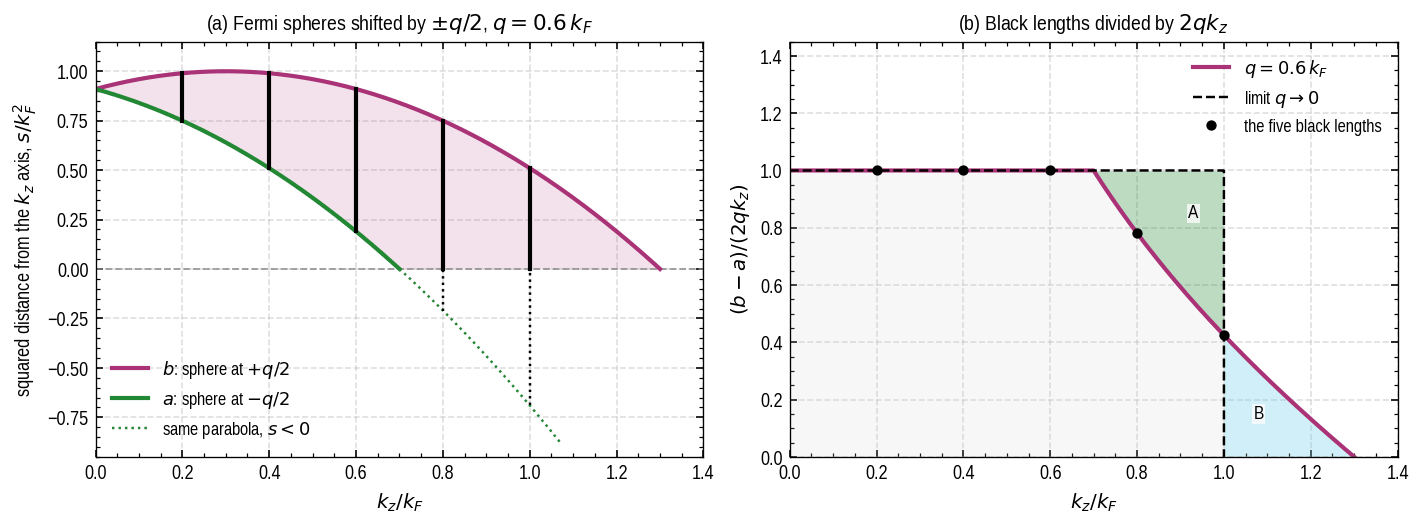

Free electrons at zero temperature, weak static ripple of wavevector $q$ along $z$. Each black length in (a) counts the allowed jumps from $\mathbf k-\mathbf q/2$ (filled) to $\mathbf k+\mathbf q/2$ (empty) at one $k_z$. A jump costs $2qk_z$ (units $\hbar^2/2m=1$), and perturbation theory divides by that cost. I expected trouble at $k_z=0$. But (b) is dead flat there.

Look at the left tip of the pink region: the jumps run out just as they become free. Idea: two equal parabolas, slid apart, differ by a straight line, so count and cost shrink in step.

Check where the flatness has already failed, $k_z=k_F$. Solid plus dotted length: $0.51+0.69=1.20$. Cost: $2\times0.6\times1=1.20$. So the line continues; the count falls short only because a squared distance can't go below zero.

What does that cutoff cost the response? The area under (b) is the response relative to $q\to0$. Flat part: 0.7. Tail by Simpson, with $h$ the height of the dot where A meets B:

$$\frac{0.6}{6}\,(1+4h+0)\approx0.27$$

Total 0.97. The cutoff removes A, about 0.09, and B gives back about 0.06, two thirds of it. So even a ripple as short as $2\pi/q\approx10/k_F$ loses just 3% of the long-wave response.